\section*{One decay length for all electrons: a test of the logarithmic oxidation law}

Take an uncapped, Si-terminated Mo/Si mirror under steady EUV illumination in residual water vapour at constant pressure. Let $x$ be the thickness of the oxide on its top silicon layer. Electrons released in the mirror below cross the oxide and drive oxidation by water at the outer surface. The logarithmic growth law follows from this picture if all these electrons share one decay length. This tutorial drops that assumption and finds what changes.

\subsection*{Where the assumption enters}

The model has four premises:
\begin{itemize}
\item The growth rate is proportional to the electron flux that reaches the outer surface.
\item The supply of electrons at the buried interface stays constant, and the oxide releases none of its own.
\item The flux decays in the oxide as $e^{-x/\ell}$, with a single length $\ell$.
\item The surface is clean at the start, so $x(0)=0$.
\end{itemize}
With $k$ the growth rate of the clean surface, they give
\begin{equation}
\frac{dx}{dt}=k\,e^{-x/\ell}.
\end{equation}
Separating the variables gives $\ell\,(e^{x/\ell}-1)=kt$, hence
\begin{equation}
x=\ell\,\ln\!\left(1+\frac{kt}{\ell}\right).
\end{equation}

The third premise is the one to examine. Suppose instead that the electrons form independent groups, each with its own decay length. Write the inverse decay length of a group as $s/\ell$, and weight each group by its share of the growth rate at $x=0$. Angle brackets denote this weighted average. Define $\ell$ by the convention $\langle s\rangle=1$, so that $1/\ell$ is the mean inverse decay length. The other three premises stay.

With $y=x/\ell$ and $\tau=kt/\ell$, the growth law becomes
\begin{equation}
\frac{dy}{d\tau}=\left\langle e^{-sy}\right\rangle .
\end{equation}
The single-length law replaces the average of the exponential by the exponential of the average. Since the exponential is convex, Jensen's inequality gives $\langle e^{-sy}\rangle\ge e^{-y}$. Therefore $d(e^{y})/d\tau\ge 1$, and
\begin{equation}
y\ge\ln(1+\tau).
\end{equation}
For the same $k$ and $\ell$, a spread of decay lengths can thus never make the oxide thinner than the logarithmic law predicts. The electrons with long decay lengths keep the surface reaction going after the others have been stopped.

\subsection*{The first correction}

Let $v=\langle(s-1)^2\rangle$ be the variance of $s$. Take a narrow distribution, whose higher central moments vanish faster than $v$ as it narrows. Factoring out $e^{-y}$ and expanding the rest gives
\begin{equation}
\left\langle e^{-sy}\right\rangle
=e^{-y}\left\langle e^{-(s-1)y}\right\rangle
\simeq e^{-y}\left(1+\frac{v y^2}{2}\right).
\end{equation}
The linear term is absent because $\langle s-1\rangle=0$.

Now write $y=L+v\,C$, where $L=\ln(1+\tau)$ is the logarithmic law and $C$ is the correction sought. To first order in $v$,
\begin{equation}
\frac{dC}{d\tau}=e^{-L}\left(\frac{L^2}{2}-C\right).
\end{equation}
Because $dL/d\tau=e^{-L}$, using $L$ as the clock removes the prefactor:
\begin{equation}
\frac{dC}{dL}+C=\frac{L^2}{2},\qquad C(0)=0.
\end{equation}
The source term $L^2/2$ is the extra flux. The term $+C$ on the left is the self-limiting response: extra oxide attenuates the electrons and slows further growth. Multiplying by $e^{L}$ and integrating from zero gives
\begin{equation}
C(L)=\frac{L^2}{2}-L+1-e^{-L}.
\end{equation}
The corrected thickness is therefore
\begin{equation}
x\simeq\ell\left[L+v\left(\frac{L^2}{2}-L+1-e^{-L}\right)\right],
\qquad L=\ln\!\left(1+\frac{kt}{\ell}\right).
\end{equation}
For small $L$ the correction starts as $vL^3/6$, so early growth reveals little of the spread. For large $L$ its leading term is $vL^2/2$, and its ratio to the logarithmic term grows as $vL/2$.

A lifetime calculation asks the reverse question: when does the oxide reach a chosen thickness $x=\ell y$? Integrating $d\tau=e^{y}(1-vy^2/2)\,dy$ gives, to first order,
\begin{equation}
\tau\simeq e^{y}-1-v\,e^{y}C(y).
\end{equation}
The relative reduction in time is $vC(y)/(1-e^{-y})$. The relative gain in thickness at the same $L=y$ is $vC(y)/y$. The first is larger for every $y>0$, since $y>1-e^{-y}$. Lifetime is the more sensitive quantity.

\subsection*{Two distributions that can be solved}

To check the expansion at finite $v$, choose a gamma distribution with mean 1 and variance $v$:
\begin{equation}
p(s)=\frac{s^{1/v-1}e^{-s/v}}{v^{1/v}\,\Gamma(1/v)},
\qquad
\left\langle e^{-sy}\right\rangle=(1+vy)^{-1/v}.
\end{equation}
The growth equation then separates and integrates to
\begin{equation}
y=\frac{\left[1+(1+v)\tau\right]^{v/(1+v)}-1}{v}.
\end{equation}
At fixed $\tau$ this tends to $\ln(1+\tau)$ as $v\to0$. At fixed $v>0$ and long times it becomes a power law with exponent $v/(1+v)$.

A second choice has two groups, each giving half of the initial growth, with $s=1\pm\sqrt v$ and $v<1$. Its average is $e^{-y}\cosh(\sqrt v\,y)$, so
\begin{equation}
\tau=\int_0^{y}\frac{e^{u}}{\cosh(\sqrt v\,u)}\,du .
\end{equation}
Both distributions have the same first correction and differ in higher orders.

\subsection*{Size of the correction for the mirror}

Consider a model of the uncapped mirror with an assumed $\ell$ of 1~nm, an assumed clean-surface rate $k$ of 10⁻⁵~nm/s and an assumed variance $v$ of 0.1. The exposure lasts 2 × 10⁶~s, which makes $\tau=$ 20. The thickness limit is set at 3~nm. The results belong to this model.

\begin{center}
\begin{tabular}{lcc}
\hline
Electron model & Thickness after exposure (nm) & Time to limit (s)\\
\hline
Single decay length & 3.04 & 1.91 × 10⁶\\
First correction & 3.30 & 1.42 × 10⁶\\
Gamma distribution & 3.30 & 1.54 × 10⁶\\
Two groups & 3.31 & 1.52 × 10⁶\\
\hline
\end{tabular}
\end{center}

The first correction adds 0.254~nm, or 8.4 percent of the logarithmic thickness. The gamma distribution adds 0.254~nm and the two groups add 0.270~nm. For this exposure the first-order formula reproduces both added thicknesses to within a tenth.

The lifetime shifts more. With the gamma distribution, the mirror reaches its limit 19 percent sooner than the logarithmic law predicts. The first-order formula gives a reduction of 26 percent, so here it overstates the loss of lifetime. For a lifetime estimate in this model, use the integrated growth law of the chosen distribution.

How far can the first-order formula be trusted for the lifetime as the spread of decay lengths grows? The plot shows the reduction in time to the limit, relative to the single-length law, against the variance $v$, with $\ell$ fixed at 1 nm and the thickness limit at 3 nm; the rate $k$ cancels. The straight first-order line rises increasingly above both integrated growth laws, which stay much closer to each other.

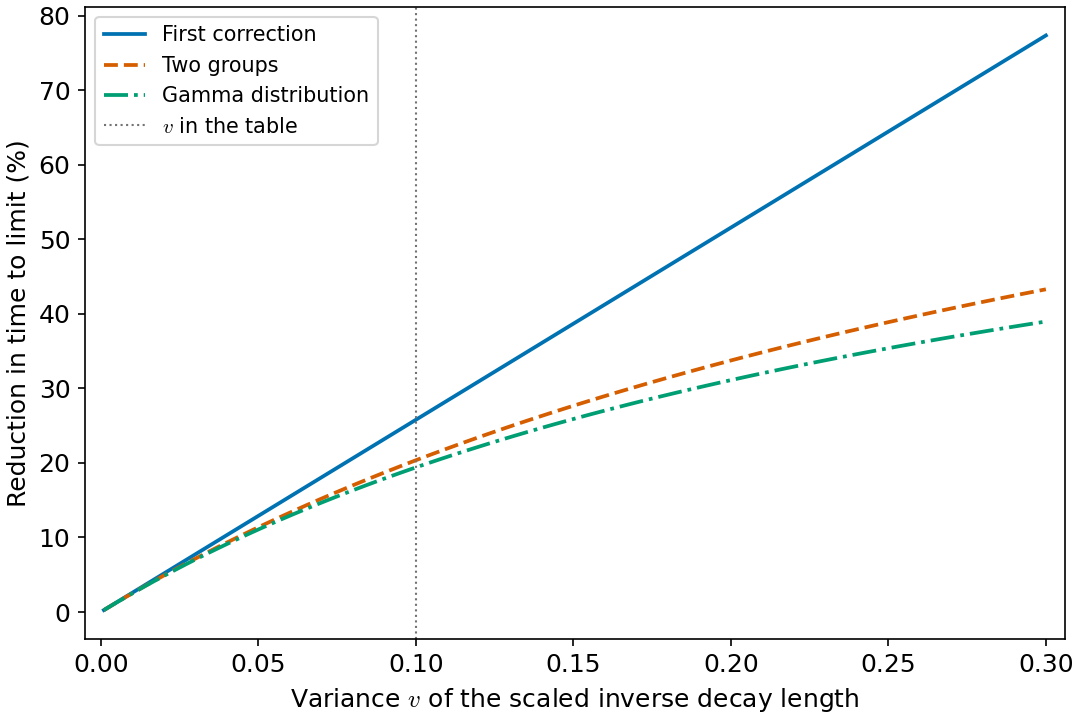

The self-limiting response reduces the gain in thickness. Without the term $+C$, the first-order equation would give $C=L^3/6$ and an added thickness of 0.470~nm. At equal thickness, the gamma distribution delivers $e^{y}(1+vy)^{-1/v}$ times the surface flux of the single-length model. This ratio rises from 1 on the clean surface to 1.46 at the thickness limit. The thickness after the stated exposure, which sums the growth from the clean surface onwards, is 1.08 times the logarithmic value.